A FLUSH RETAINING RING WEAKENS THE EDGE SINGULARITY AS THE SQUARE ROOT OF THE GAP

RESULT

A rigid flat wafer and a rigid flat retaining ring press on a thick elastic pad. Their faces are level and a gap of width 2c separates them. Let x be the distance from mid-gap, measured at right angles to the edge and positive towards the wafer. The contact pressure near the gap is

  p(x) = p0 |x| / √(x² − c²) for |x| > c, and p = 0 for |x| < c,  (1)

where p0 is the pressure far from the gap. Three statements follow.

(a) The wafer edge carries an excess line load p0 c over the uniform pressure p0.

(b) At a small distance s from the wafer edge, p ≈ p0 √(c/(2s)).

(c) The same circular wafer of radius R, pressed without a ring at mean pressure p0, has p ≈ p0 √(R/(8s)) near its edge. The ring therefore multiplies the strength of the edge singularity by

  K = 2 √(c/R).  (2)

In terms of the full gap g = 2c and the wafer diameter D = 2R, the same factor reads K = 2 √(g/D). A gap four times narrower halves it.

PREMISES AND CONVENTIONS

1. The pad is a homogeneous, isotropic, linearly elastic half-space with Young's modulus E and Poisson ratio ν. Its plane-strain modulus is E* = E/(1 − ν²).

2. Wafer and ring are rigid and flat, with sharp edges. The contact transmits normal pressure and no shear traction. Pressure is positive in compression, and the normal surface displacement u is positive into the pad.

3. "Flush" means that both faces lie at the same level, so u has one value under both. The pad surface in the gap is free of load.

4. For the ringed wafer, c/R tends to zero and the ring is wide compared with R. The edge is then locally straight, the deformation is plane, and wafer and ring extend to x = +∞ and x = −∞ on the scale of the gap. Far from the gap the pressure tends to p0 and the surface slope to zero.

5. The pressure is continuous except at the edges, where it may diverge more weakly than the inverse distance. The load near each edge is finite.

6. The wafer without a ring is a circular rigid punch on the same half-space, and its elastic energy is finite.

PROOF

Step 1. The slope of the pad surface

By Flamant's solution, a line load P per unit length at x = 0 displaces the surface of an elastic half-plane by u = −(2P/(πE*)) ln|x| + constant. Superposing loads p(t) dt and differentiating gives

  u′(x) = −(2/(πE*)) PV∫ p(t)/(x − t) dt,  (3)

where PV denotes the principal value at t = x, and the infinite range is taken as the limit of −L < t < L. A uniform pressure p0 contributes p0 ln((L + x)/(L − x)) to the integral. This tends to zero as L → ∞, so a uniform pressure produces no slope. In (3), p may thus be replaced by q = p − p0.

Step 2. One analytic function for slope and pressure

For complex z with Im z > 0, define

  H(z) = i p0 + (1/π) ∫ q(t)/(t − z) dt.  (4)

H is analytic in the upper half-plane. As z approaches the real point x from above, the Sokhotski–Plemelj formula turns 1/(t − z) into the principal value of 1/(t − x) plus iπ δ(t − x). With (3), the boundary value is

  H(x + i0) = (E*/2) u′(x) + i p(x).  (5)

The contact problem now becomes a condition on H. Under the wafer and the ring the surface is flat, so u′ = 0 and H is imaginary. In the gap p = 0, so H is real. Far away H → i p0 by premise 4.

Step 3. Solving for H

Let S(z) = √(z² − c²), cut along −c < x < c, with S ≈ z at large |z|. Its values on the upper side of the real axis are

  S = √(x² − c²) for x > c,
  S = −√(x² − c²) for x < −c,
  S = i √(c² − x²) for |x| < c.

Consider the product M(z) = H(z) S(z). On the contacts it is an imaginary number times a real one. In the gap it is a real number times an imaginary one. M is therefore imaginary on the whole real axis, apart from the two edges.

By the Schwarz reflection principle, M continues into the lower half-plane through M(z) = −[M(z̄)]̄, where the bar denotes the complex conjugate. The continued function is analytic everywhere except possibly at z = ±c. There premise 5 makes (z ∓ c) M(z) vanish, which rules out a pole or a stronger singularity. The two points are removable and M is entire.

At large |z|, M/z → i p0. By Liouville's theorem in its extended form, an entire function with this growth is a polynomial of first degree. Since M is imaginary on the real axis,

  M(z) = i (p0 z + B), with B real.  (6)

Dividing by S and comparing with (5) gives three expressions:

  wafer, x > c: p = (p0 x + B)/√(x² − c²),  (7)
  ring, x < −c: p = (p0 |x| − B)/√(x² − c²),  (8)
  gap, |x| < c: u′ = (2/E*) (p0 x + B)/√(c² − x²).  (9)

Step 4. The flush condition fixes B

The level difference between the faces is the integral of the slope across the gap. The term in p0 x is odd and integrates to zero. The remaining term uses ∫ dx/√(c² − x²) = π over −c < x < c, so that

  u(c) − u(−c) = 2πB/E*.  (10)

For flush faces the left side is zero, hence B = 0, and (7) and (8) become (1). The pressure is positive on both contacts, as a contact without adhesion requires.

With B = 0, integrating (9) from the edge gives the shape of the free surface:

  u(x) − u(c) = −(2p0/E*) √(c² − x²).  (11)

The minus sign means that the pad rises into the gap. The rise is half an ellipse with height 2p0 c/E* at mid-gap.

Step 5. Direct check of the pressure

The solution can be put back into (3). Since p is even, the contributions from t and −t combine to

  u′(x) = (4x/(πE*)) PV∫ p(t)/(t² − x²) dt, taken from c to ∞.

Substitute v = √(t² − c²). Then t dt = v dv, so p(t) dt = p0 dv, and

  u′(x) = (4x p0/(πE*)) PV∫ dv/(v² + c² − x²), taken from 0 to ∞.  (12)

In the gap, c² − x² is positive and the integral is π/(2√(c² − x²)). This reproduces (9) with B = 0.

On the contact, write V = √(x² − c²). The integrand is 1/(v² − V²), with antiderivative (1/(2V)) ln|(v − V)/(v + V)|. This vanishes at v = 0 and as v → ∞. Cutting out the interval from V − e to V + e leaves (1/(2V)) ln((2V + e)/(2V − e)), which tends to zero with e. The slope is therefore zero under both faces, as flatness demands.

Step 6. Excess load at the wafer edge

The load per unit length of edge, from the edge to the position x, is

  ∫ p dt = p0 √(x² − c²), taken from c to x.  (13)

A uniform pressure p0 over the same interval would carry p0 (x − c). The excess is p0 [√(x² − c²) − x + c]. As x → ∞, √(x² − c²) − x = −c²/(√(x² − c²) + x) tends to zero, and the excess tends to p0 c. This proves (a).

By symmetry the ring edge carries the same excess. The two together equal 2c p0, the load that a uniform pressure would have placed on the gap. The load missing from the gap is thus shared equally by the two edges.

Step 7. Edge singularity with the ring

Put x = c + s in (1). Then x² − c² = s(2c + s), and

  p = p0 (c + s)/√(s(2c + s)).  (14)

For s → 0 the numerator tends to p0 c and the root behaves as √(2cs). Hence p ≈ p0 √(c/(2s)), which proves (b). Define the strength N of the singularity as the limit of p√s. With the ring,

  N_ring = p0 √(c/2).  (15)

Step 8. Edge singularity without the ring

For the circular wafer the pressure is

  p(r) = p0/(2√(1 − r²/R²)), r < R.  (16)

To prove this, the load and the displacement are computed. The load is the integral of 2πr p(r) from 0 to R. With y = r/R it becomes πR² p0 ∫ y dy/√(1 − y²) from 0 to 1, which is πR² p0. The mean pressure is therefore p0.

By Boussinesq's solution, a point force P displaces the surface at distance ρ by P/(πE*ρ). Take a field point at radius r < R and use polar coordinates (ρ, φ) centred on it, with φ measured from the outward radial direction. The area element ρ dρ dφ cancels the factor 1/ρ. A loaded point lies at squared distance r² + ρ² + 2rρ cos φ from the wafer centre. With α = √(R² − r²) and β = r cos φ,

  u(r) = (p0 R/(2πE*)) ∫dφ ∫dρ/√(α² − 2βρ − ρ²).  (17)

The inner integral runs from ρ = 0 to the wafer rim, where the root vanishes. Its antiderivative is arcsin((ρ + β)/√(α² + β²)), and its value is π/2 − arctan(β/α). Directions φ and φ + π have opposite β, so the arctangents cancel over the full circle. The double integral equals 2π · π/2 = π², and

  u = π p0 R/(2E*)  (18)

at every radius. The face is flat, as required.

No other pressure with finite energy does the same under the same load. The difference of two such pressures would have zero total load and a uniform displacement over the wafer. Its work, half the integral of pressure times displacement, would be zero. Since the strain energy is positive definite, the difference vanishes.

Now put r = R − s in (16). Then 1 − r²/R² = 2s/R − s²/R², and for s → 0 the pressure behaves as (p0/2) √(R/(2s)). Hence

  N_bare = p0 √(R/8).  (19)

Step 9. Comparison

Dividing (15) by (19) gives

  K = N_ring/N_bare = √(c/2)/√(R/8) = 2 √(c/R),

which is (2) and completes the proof of (c).

The exponent of the singularity is the same in both cases: pressure grows as s^(−1/2). The ring changes its strength by replacing the length R with 4c, since N_bare = p0 √(R/8) and N_ring = p0 √(4c/8).

The comparison sets the far pressure of the ringed wafer equal to the mean pressure of the bare one. The mean pressure of the ringed wafer differs from its far pressure p0. Spreading the excess p0 c along the rim 2πR adds 2πR p0 c to the load πR² p0, so to first order in c/R the mean pressure is p0 (1 + 2c/R). At equal total load K is divided by 1 + 2c/R. This divisor tends to one under premise 4, and (2) remains the leading term.

CONSEQUENCES

Load on an edge strip

The singularity is integrable, so the mean pressure over an edge strip of width b is finite. With the ring, (13) at x = c + b gives the load p0 √(b(2c + b)) per unit length. Division by b yields

  p̄_ring = p0 √(1 + 2c/b).  (20)

Without the ring, integrating 2πr p(r) from R − b to R gives πR p0 √(b(2R − b)). The area of this annulus is πb(2R − b), so

  p̄_bare = p0 R/√(b(2R − b)).  (21)

Under Preston's law the removal rate is proportional to pressure times relative speed. If the Preston coefficient and the speed are uniform over the wafer and the same with and without the ring, ratios of strip-averaged pressure are also ratios of strip-averaged removal rate.

Effect of a level difference

Equations (7) and (10) also show what happens when the ring face lies deeper in the pad than the wafer face by δ, with the same far pressure p0 on both sides. Then u(c) − u(−c) = −δ and B = −E*δ/(2π). For |δ| ≤ δ0, the strength at the wafer edge is

  N = (p0 c + B)/√(2c) = N_ring (1 − δ/δ0), with δ0 = 2πp0 c/E*.  (22)

At δ = δ0 the wafer pressure becomes p0 √((x − c)/(x + c)), which falls to zero at the edge. The ring edge then has twice its flush strength, because B enters (8) with the opposite sign. At δ = −δ0, with the wafer deeper, the wafer edge has twice its flush strength. The length δ0 is therefore the scale against which the word "flush" is measured. By (11) it is π times the height of the pad's rise into the gap.

NUMERICAL ILLUSTRATION

A sapphire wafer of diameter 50 mm, treated as rigid, faces a flush ring across a gap of 0.4 mm on a thick pad. Thus R = 25 mm, c = 0.200 mm and c/R = 0.00800. The far pressure is an assumed 20 kPa, and the pad has an assumed plane-strain modulus E* of 100 MPa. The pressures, loads and displacements below are those of this model.

Strength of the singularity. Equation (2) gives K = 2 √(c/R) = 0.179. The factor depends on the two lengths and not on the assumed pressure or modulus.

Excess load. The wafer edge carries p0 c = 4 N/m above the uniform pressure. To first order this raises the mean pressure of the ringed wafer by the fraction 2c/R = 1.60 percent.

Pressure near the edge. At s = 0.1 mm, equation (14) gives 26.8 kPa with the ring, and equation (16) gives 112 kPa without it. Their quotient is 0.240; it tends to K as s → 0.

Close to the edge the pressure curves with and without the ring run parallel, as s^(−1/2), and the ring shifts them down, twice as far below the bare wafer's curve in ratio for a gap four times narrower. Plotted is the pressure against the distance s from the wafer edge, from (16) without the ring and from (14) for gaps of 0.4 mm and 0.1 mm, with p0 = 20 kPa and D = 50 mm held fixed. Away from the edge the ringed curves level off at p0, the one with the narrower gap sooner.

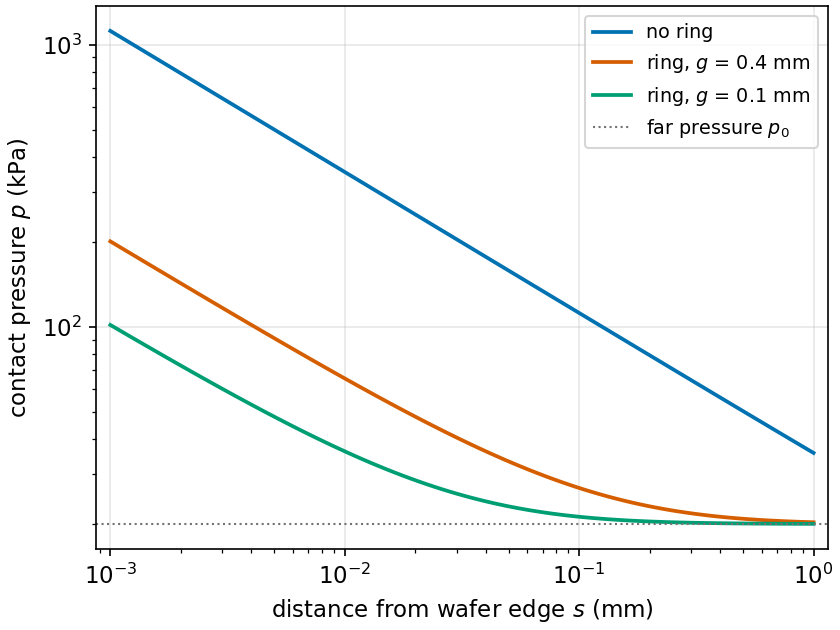

Edge strip. Over the outer b = 1 mm, the mean pressure is 23.7 kPa with the ring from (20), and 71.4 kPa without it from (21). With a Preston coefficient and speed that are uniform and the same in both cases, the ring reduces the removal rate averaged over this strip by a factor of 3.02.

Level of the faces. The pad rises into the gap by 2p0 c/E* = 80 nm. The level difference that would cancel or double the singularity at the wafer edge is δ0 = 251 nm.